# Charge at the inner interface of a two-layer gate stack

An Al2O3 interlayer (index 1, thickness $t_1$) lies on InGaAs, and an HfO2 layer (index 2, thickness $t_2$) separates it from a metal gate. The usual account of tunnelling through this stack divides the oxide voltage in proportion to equivalent oxide thickness. This guide locates the assumption behind that division, drops it, and follows the consequences. Try to answer each **Predict** before reading on.

## Conventions

- $V_{ox}$ is the potential of the gate face minus that of the semiconductor face, and $V_1+V_2=V_{ox}$.
- $q>0$ is the elementary charge, $C_j=\varepsilon_j/t_j$ is a capacitance per area, and $\mathrm{EOT}_j=t_j\varepsilon_{\mathrm{SiO_2}}/\varepsilon_j$, with $\mathrm{EOT}=\mathrm{EOT}_1+\mathrm{EOT}_2$.
- $B_j$ is the zero-field height of the conduction-band edge of layer $j$ above the energy of the tunnelling electron, with $B_1>B_2>0$. For substrate injection at energy $E$, $B_2=\phi_{HK}-E$.
- Gate electrons are taken at an energy that gives the same $B_j$, so any polarity difference comes from the stack itself.
- Each layer has a parabolic band with mass $m_j$, no charge in its volume and no image force. Its band edge is therefore linear.
- The electron moves normal to the layers, and its transmission is $e^{-S}$ with the WKB exponent
$$S=\frac{2}{\hbar}\int\sqrt{2m_j\,[U(x)-E]}\;dx ,$$
taken over the forbidden region. Since the integral runs over both layers, their exponents add.

## Where the assumption enters

Let $F_j=V_j/t_j$ be the field component pointing towards the semiconductor. If the inner interface carries no charge, the displacement is continuous: $\varepsilon_1F_1=\varepsilon_2F_2$, or $C_1V_1=C_2V_2$. Hence
$$V_j=V_{ox}\,\frac{\mathrm{EOT}_j}{\mathrm{EOT}} .$$

For substrate injection, the HfO2 edge lies $B_2-qV_1$ above the electron at the inner interface and $B_2-qV_{ox}$ above it at the gate. The barrier in HfO2 therefore

- becomes triangular at $qV_{ox}=B_2$;
- drops out at $qV_1=B_2$, that is, at $qV_{ox}=B_2\,\mathrm{EOT}/\mathrm{EOT}_1$.

For gate injection the electron enters HfO2 at the full height $B_2$, so that barrier cannot drop out. The interlayer's voltage drop comes after it.

**Predict.** Put a fixed sheet charge $\sigma$ (charge per area) at the inner interface and hold $V_{ox}$ constant. Which of the two substrate-injection thresholds moves?

## The corrected voltage division

Gauss's law now reads $C_1V_1-C_2V_2=\sigma$. With $V_1+V_2=V_{ox}$ it gives
$$V_1=V_{ox}\frac{\mathrm{EOT}_1}{\mathrm{EOT}}+\delta,\qquad V_2=V_{ox}\frac{\mathrm{EOT}_2}{\mathrm{EOT}}-\delta,\qquad \delta=\frac{\sigma}{C_1+C_2}.$$

The triangular threshold contains the total drop alone, so it stays at $qV_{ox}=B_2$. The drop-out threshold contains $V_1$, so it moves:
$$V_{out}=\frac{B_2}{q}\,\frac{\mathrm{EOT}}{\mathrm{EOT}_1}-\frac{\sigma}{C_2}.$$

This shift is linear in $\sigma$ without expansion. The order of the two thresholds is kept as long as $\sigma<C_1B_2/q$, because $V_2$ is then positive at drop-out.

**Predict.** A positive sheet charge makes drop-out easier for substrate injection. Does it make gate injection harder?

## The first correction to the exponent

The charge raises the potential of the inner interface by $\delta$, whatever the sign of $V_{ox}$. The electron's band edge falls there by $q\delta$, and the change tapers linearly to zero at both outer faces. The barrier is thus lowered for both directions of travel when $\sigma>0$, and gate injection becomes easier too.

To find the size, take $q|V_{ox}|<B_2$, with the band edge above the electron energy throughout the stack. In layer $j$, let $a_j$ be the uncharged barrier height at the outer face and $b_j$ that at the inner interface. Integrating the square root of a linear function gives
$$S_j=\frac{4t_j\sqrt{2m_j}}{3\hbar}\;\frac{a_j+\sqrt{a_jb_j}+b_j}{\sqrt{a_j}+\sqrt{b_j}} .$$

**Predict.** Which of $a_j$ and $b_j$ must be varied?

The outer heights are fixed by $V_{ox}$, so the charge changes $b_j$ alone, by $-q\delta$. Differentiating,
$$\frac{\partial S_j}{\partial b_j}=\frac{2t_j\sqrt{2m_j}}{3\hbar}\;\frac{2\sqrt{a_j}+\sqrt{b_j}}{(\sqrt{a_j}+\sqrt{b_j})^2},$$
and to first order in $\sigma$
$$\boxed{\;\Delta S=-\frac{q\sigma}{C_1+C_2}\sum_{j=1}^{2}\frac{2t_j\sqrt{2m_j}}{3\hbar}\;\frac{2\sqrt{a_j}+\sqrt{b_j}}{(\sqrt{a_j}+\sqrt{b_j})^2}\;}$$

The same formula serves both polarities. The heights to insert, with $V=|V_{ox}|$ and $v_j=V\,\mathrm{EOT}_j/\mathrm{EOT}$, are:

| Injection from | $a_1$ | $b_1$ | $b_2$ | $a_2$ |
|---|---|---|---|---|
| substrate | $B_1$ | $B_1-qv_1$ | $B_2-qv_1$ | $B_2-qV$ |
| gate | $B_1-qV$ | $B_1-qv_2$ | $B_2-qv_2$ | $B_2$ |

## How large is it?

Take a model stack of the Al2O3/HfO2-on-InGaAs kind with $t_1$ = 2 nm, $t_2$ = 3 nm and $V$ = 1 V. The following parameters are assumed:

- relative permittivities 9 for the interlayer and 20 for the high-k layer;
- barrier heights $B_1$ = 2.6 eV and $B_2$ = 2.0 eV;
- tunnelling masses 0.3 and 0.2 electron masses, in the same order;
- a positive sheet charge $\sigma=qN$ with $N$ = 5 × 10¹² cm⁻².

The results belong to this model.

Without the charge, the interlayer takes 0.597 V and the high-k layer 0.403 V. The charge moves $\delta$ = 0.0810 V from the second drop to the first in substrate injection.

The triangular threshold stays at 2 V. The drop-out threshold moves from 3.35 V by −0.136 V to 3.21 V.

**Predict.** Will the exponents of the two polarities change by similar amounts or by very different ones?

| Injection from | $S$ without charge | $\Delta S$, first order | Factor $e^{-\Delta S}$ in transmission |
|---|---|---|---|
| substrate | 32.1 | −0.401 | 1.49 |
| gate | 33.9 | −0.373 | 1.45 |

The changes are similar. The exponent difference $S_{gate}-S_{sub}$ starts at 1.81 and changes by 0.028, less than a tenth of the magnitude of the substrate correction. In this model the charge acts mainly on the level of tunnelling in both directions, and much less on its polarity asymmetry.

Why does the same charge help electrons from both sides? The band edge of the model stack is plotted for both polarities at $V$ = 1 V, without charge and with $N$ raised to 2 × 10¹³ cm⁻² to make the change visible. In each pair the charged edge lies below the uncharged one, farthest at the inner interface, and the two meet at the outer faces.

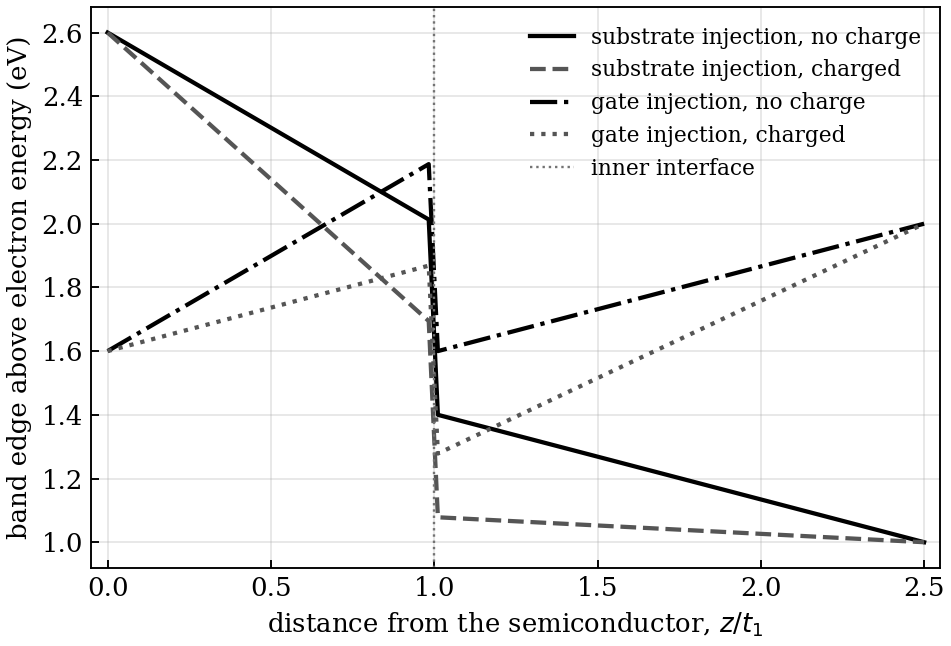

The first-order step can be checked by putting the finite charge into the full WKB integrals. They give changes of −0.405 for substrate injection and −0.376 for gate injection. Each agrees with its first-order value to better than one part in twenty.

## Test yourself

Reverse the sign of the charge and keep its magnitude. Where is the drop-out threshold, and what is the first-order transmission factor for substrate injection?

**Answer.** Both corrections are odd in $\sigma$. The threshold rises to 3.49 V, and the transmission is multiplied by 0.670.